\section{Poisson retention limit of a scaled amorphous cell}
\label{app:retention}

\subsection{Statement and conventions}

A phase-change cell holds one of its two states in an amorphous volume $V$. Time $t$ runs from the moment at which this state has been written. A crystalline cluster larger than the critical size is called a supercritical nucleus, or nucleus for short. The nucleation rate $J$ is the mean number of nuclei formed per unit volume and unit time in material that has been amorphous until then.

Three premises are common to both derivations.
\begin{enumerate}
\item At $t=0$ the volume $V$ contains no nucleus, and no crystal grows into it from outside.
\item The first nucleus in $V$ makes the cell fail at the moment it forms, and nothing else makes it fail.
\item The rate $J$ is constant in time and uniform in space, and all cells have the same $V$ and the same $J$.
\end{enumerate}

The failed fraction $p$ denotes the expected fraction of failed cells. Because the cells are identical, linearity of the expectation makes $p$ equal to the probability that one given cell has failed. The time $t_p$ at which this fraction is reached is
\begin{equation}
t_p=\frac{-\ln(1-p)}{JV},\qquad 0<p<1 .
\label{eq:result}
\end{equation}
At fixed $p$ and $J$ it is inversely proportional to the amorphous volume. The abbreviation
\begin{equation}
u=-\ln(1-p)>0
\label{eq:u}
\end{equation}
is used below.

\subsection{First derivation: survival of one cell}

Let $S(t)$ be the probability that no nucleus has formed in $V$ up to time $t$. By the first premise, $S(0)=1$.

Consider a cell that is intact at time $t$, and let $\pi_n$ be the probability that $n$ nuclei form in it during the next short interval $\Delta t$. The definition of $J$ fixes the mean number,
\begin{equation}
\sum_{n\ge1} n\,\pi_n = JV\,\Delta t+o(\Delta t),
\label{eq:mean}
\end{equation}
where $o(\Delta t)$ stands for terms that vanish faster than $\Delta t$. This route takes Eq.~(\ref{eq:mean}) to hold at every age $t$ of an intact cell, whatever subcritical clusters have come and gone before. It further takes nuclei to form singly, in the sense that
\begin{equation}
\sum_{n\ge2}(n-1)\,\pi_n=o(\Delta t).
\label{eq:single}
\end{equation}
The probability that at least one nucleus forms is the difference of these two sums:
\begin{equation}
\sum_{n\ge1}\pi_n=\sum_{n\ge1}n\,\pi_n-\sum_{n\ge2}(n-1)\,\pi_n
=JV\,\Delta t+o(\Delta t).
\label{eq:hazard}
\end{equation}

To be intact at $t+\Delta t$, a cell must be intact at $t$ and must then pass the interval without a nucleus. Hence
\begin{equation}
S(t+\Delta t)=S(t)\,\bigl[1-JV\,\Delta t+o(\Delta t)\bigr].
\label{eq:step}
\end{equation}
Subtracting $S(t)$, dividing by $\Delta t$ and letting $\Delta t\to0$ gives
\begin{equation}
\frac{dS}{dt}=-JV\,S .
\label{eq:ode}
\end{equation}
This equation is closed: what happens after the first nucleus does not enter it. Multiplication by $e^{JVt}$ turns it into
\begin{equation}
\frac{d}{dt}\bigl(e^{JVt}S\bigr)=0 ,
\label{eq:factor}
\end{equation}
so that $e^{JVt}S$ keeps its initial value 1 and
\begin{equation}
S(t)=e^{-JVt}.
\label{eq:survival}
\end{equation}

The failed fraction is $1-S(t)$. It rises strictly from 0 towards 1, so it takes each value $p$ between them once. Setting it equal to $p$ gives $e^{-JVt_p}=1-p$, and the logarithm of both sides is Eq.~(\ref{eq:result}).

The same survival function gives the mean lifetime of a cell,
\begin{equation}
\langle\tau\rangle=\int_0^\infty S(t)\,dt=\frac{1}{JV},
\label{eq:meanlife}
\end{equation}
and therefore $t_p=u\,\langle\tau\rangle$. The ratio of the retention time to the mean lifetime depends on the failure criterion and on neither $J$ nor $V$.

\subsection{Second derivation: marks scattered in space and time}

The second route follows no cell through time. It counts points in a region of space and time and solves for $t_p$ before any limit is taken.

Embed the cell in a reference region of amorphous volume $W\ge V$, made of the same material and watched from $t=0$ to a fixed time $T$. Each nucleation event is a mark with a position and a time. Where material has already crystallised, fictitious marks continue to be placed by the same rule. The first mark in $V$ is nevertheless a real nucleus, because $V$ is still wholly amorphous when it appears. A cell is therefore intact at time $t$ if, and only if, no mark lies in $V$ between 0 and $t$.

Let the reference region receive $m$ marks in all, each placed independently of the others and uniformly over the volume $W$ and the duration $T$. The density of marks is the nucleation rate,
\begin{equation}
J=\frac{m}{WT}.
\label{eq:density}
\end{equation}
A given mark falls in $V$ before time $t\le T$ with probability
\begin{equation}
\frac{Vt}{WT}=\frac{JVt}{m}.
\label{eq:onemark}
\end{equation}
All $m$ marks miss this part of space and time with probability
\begin{equation}
Q_m(t)=\left(1-\frac{JVt}{m}\right)^{m}.
\label{eq:void}
\end{equation}

Let $t_p^{(m)}$ be the time at which the failed fraction $1-Q_m$ equals $p$. Taking the $m$-th root of $Q_m=1-p$ and using Eq.~(\ref{eq:u}) gives
\begin{equation}
t_p^{(m)}=\frac{m}{JV}\Bigl[1-(1-p)^{1/m}\Bigr]
=\frac{m}{JV}\bigl(1-e^{-u/m}\bigr).
\label{eq:finite}
\end{equation}

Two inequalities settle the limit of a large reference region. For $y>0$,
\begin{equation}
1-e^{-y}=\int_0^y e^{-s}\,ds<y ,
\label{eq:upper}
\end{equation}
since the integrand is below 1 for $s>0$. The same inequality, written as $e^{-s}>1-s$ and inserted in the integral, gives
\begin{equation}
1-e^{-y}>\int_0^y(1-s)\,ds=y-\frac{y^2}{2}.
\label{eq:lower}
\end{equation}
With $y=u/m$, Eq.~(\ref{eq:finite}) is enclosed by
\begin{equation}
\frac{u}{JV}\left(1-\frac{u}{2m}\right)<t_p^{(m)}<\frac{u}{JV}.
\label{eq:squeeze}
\end{equation}
Choose $T\ge u/(JV)$, so that $t_p^{(m)}$ lies within the time watched. Now let $m$ grow at fixed $J$ and $T$. By Eq.~(\ref{eq:density}) the reference volume $W=m/(JT)$ grows in proportion and exceeds $V$ once $m>JVT$. Both bounds in Eq.~(\ref{eq:squeeze}) tend to $u/(JV)$, which is Eq.~(\ref{eq:result}).

The construction also shows where the Poisson law enters. With $x=JVt$, the probability that exactly $n$ of the $m$ marks fall in $V$ before $t$ is
\begin{equation}
\frac{m(m-1)\cdots(m-n+1)}{m^n}\,\frac{x^n}{n!}
\left(1-\frac{x}{m}\right)^{m-n}
\;\longrightarrow\;\frac{x^n e^{-x}}{n!}
\label{eq:poisson}
\end{equation}
as $m\to\infty$ at fixed $n$. The first factor tends to 1 and the last to $e^{-x}$. The term $n=0$ is the probability of an intact cell.

\subsection{What each route assumes}

\paragraph{First route.}
Its specific premises are that an intact cell has the same chance of nucleation at every age, and that nuclei form singly. It needs no statement about other cells, about where in $V$ the nucleus appears, or about nucleation after failure.

The premise of single formation sets the prefactor. Suppose that nuclei appeared in simultaneous groups of $b$ within a cell while the mean count per volume and time remained $J$. The probability of at least one nucleus in $\Delta t$ would then be $JV\,\Delta t/b$ to first order, and $t_p$ would be $b$ times the value in Eq.~(\ref{eq:result}).

The premise of equal chance at every age can be relaxed within this route. Let the rate approach its steady value as $J(1-e^{-t/\theta})$, with a relaxation time $\theta$. Equation~(\ref{eq:ode}) then holds with this rate in place of $J$, and its integral gives, for the time $t_*$ at which the fraction $p$ has failed,
\begin{equation}
t_*-\theta\bigl(1-e^{-t_*/\theta}\bigr)=t_p .
\label{eq:transient}
\end{equation}
The bracket lies between 0 and 1, so $t_p<t_*<t_p+\theta$.

The retention time $t_*$ with the transient is plotted against the steady-rate value $t_p$, both in units of $\theta$ and on logarithmic axes, together with these two bounds. At the left edge, where $t_p=\theta/100$, the transient makes the retention time 14.5 times as long as $t_p$. Towards the right $t_*$ merges with the upper bound, so the delay approaches $\theta$ while its relative effect shrinks.

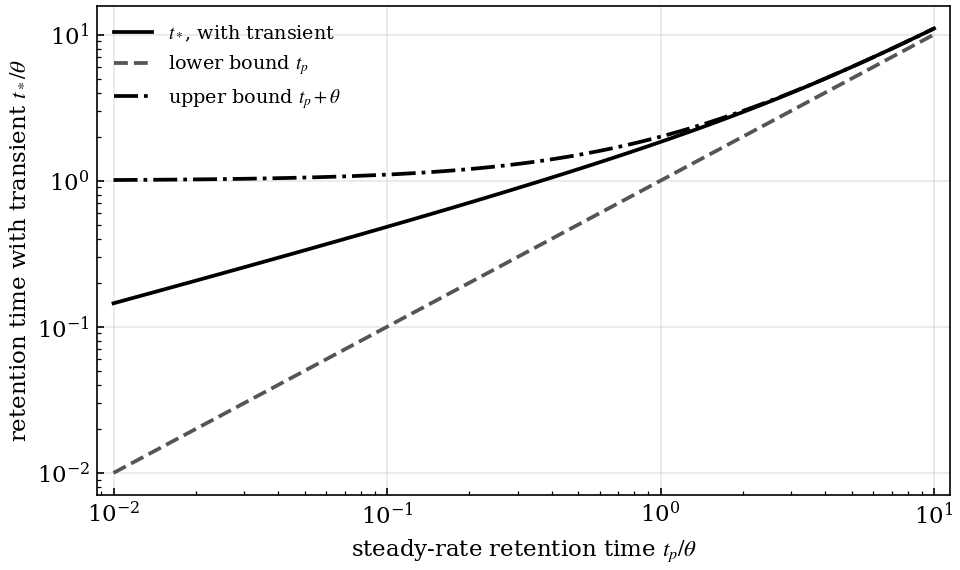

\paragraph{Second route.}
Its specific premises are that the marks are independent of one another and uniformly distributed over a large region of space and time, and that the rule of placement can be continued into crystallised material. It does not postulate a failure rate for an intact cell. Such a rate follows from the limit of Eq.~(\ref{eq:void}), which is $e^{-JVt}$ and has the constant logarithmic slope $-JV$.

\paragraph{Both routes.}
The following cases relax parts of the second and third common premises.

If a nucleus needs a fixed growth time $t_g$ before the cell fails, every failure is delayed by $t_g$. The fraction $p$ is then reached at $t_p+t_g$, and the added term does not scale as $1/V$.

If nuclei also form independently on the boundary area $A$ of the amorphous volume, at a steady rate $J_s$ per unit area, the probabilities of nucleation in $\Delta t$ add to first order. The retention time becomes
\begin{equation}
t_p=\frac{-\ln(1-p)}{JV+J_sA}.
\label{eq:surface}
\end{equation}
Shrinking all lengths by a factor $\lambda<1$ multiplies the first term of the denominator by $\lambda^3$ and the second by $\lambda^2$. The inverse proportionality to volume thus belongs to nucleation in the bulk.

If the volumes differ from cell to cell at equal $J$, the expected failed fraction is $1-\langle e^{-JVt}\rangle$, where the brackets denote the average over cells. The exponential is convex, so Jensen's inequality gives
\begin{equation}
1-\langle e^{-JVt}\rangle\le 1-e^{-J\langle V\rangle t}.
\label{eq:jensen}
\end{equation}
Equation~(\ref{eq:result}) with the mean volume $\langle V\rangle$ is then a lower bound on the time to the fraction $p$.

\subsection{A megabit array at one part per million}

Take an array of $N=2^{20}$ cells with one bit per cell, judged at $p=10^{-6}$. The series of the logarithm gives
\begin{equation}
\frac{-\ln(1-p)}{p}-1=\sum_{k\ge1}\frac{p^k}{k+1}
<\frac{p}{2(1-p)},
\label{eq:smallp}
\end{equation}
because each denominator is at least 2 and those after the first are larger. Replacing $-\ln(1-p)$ by $p$ therefore changes $t_p$ by a relative amount below $p$, and $t_p\simeq p/(JV)$.

The model cell has an amorphous hemisphere of assumed radius $r=10$ nm, hence a volume $V=2\pi r^3/3=2094$ nm$^3$. The steady nucleation rate at the storage temperature is assumed to be $J=1000$ cm$^{-3}$\,s$^{-1}$. With a year of 365.25 days, Eq.~(\ref{eq:result}) gives
\begin{equation}
t_p=15.1\ \mathrm{years}.
\label{eq:number}
\end{equation}
Halving the radius at the same $J$ divides the volume by 8 and raises the retention time to 121 years. These times belong to the model and depend on the assumed rate and radius.

The criterion concerns an expected fraction, and the number of failed cells in one array fluctuates about it. Let the cells fail independently. At $t_p$ the number of failures is then binomial with mean $Np=1.05$. The probabilities of no failure and of at least two failures are
\begin{equation}
P_0=(1-p)^N=0.350,\qquad
P_{\ge2}=1-(1-p)^N-Np(1-p)^{N-1}=0.282.
\label{eq:array}
\end{equation}

A criterion for the whole array follows from the same survival function. All $N$ cells are intact at time $t$ with probability $e^{-NJVt}$. The mean time to the first failure in the array is therefore $1/(NJV)$, which is 14.4 years for the larger cell. If the array must be free of failures with probability $1-\epsilon$, the permitted time is
\begin{equation}
t_\epsilon=\frac{-\ln(1-\epsilon)}{NJV}.
\label{eq:arraytime}
\end{equation}
For $\epsilon=1/100$ and the larger cell this is 53.0 days.

The two criteria respond differently to scaling. The time $t_p$ depends on the volume of one cell, whereas $t_\epsilon$ depends on the total amorphous volume $NV$. If the radius is halved and the number of cells is raised by a factor of 8, $t_p$ grows by a factor of 8 and $t_\epsilon$ is unchanged.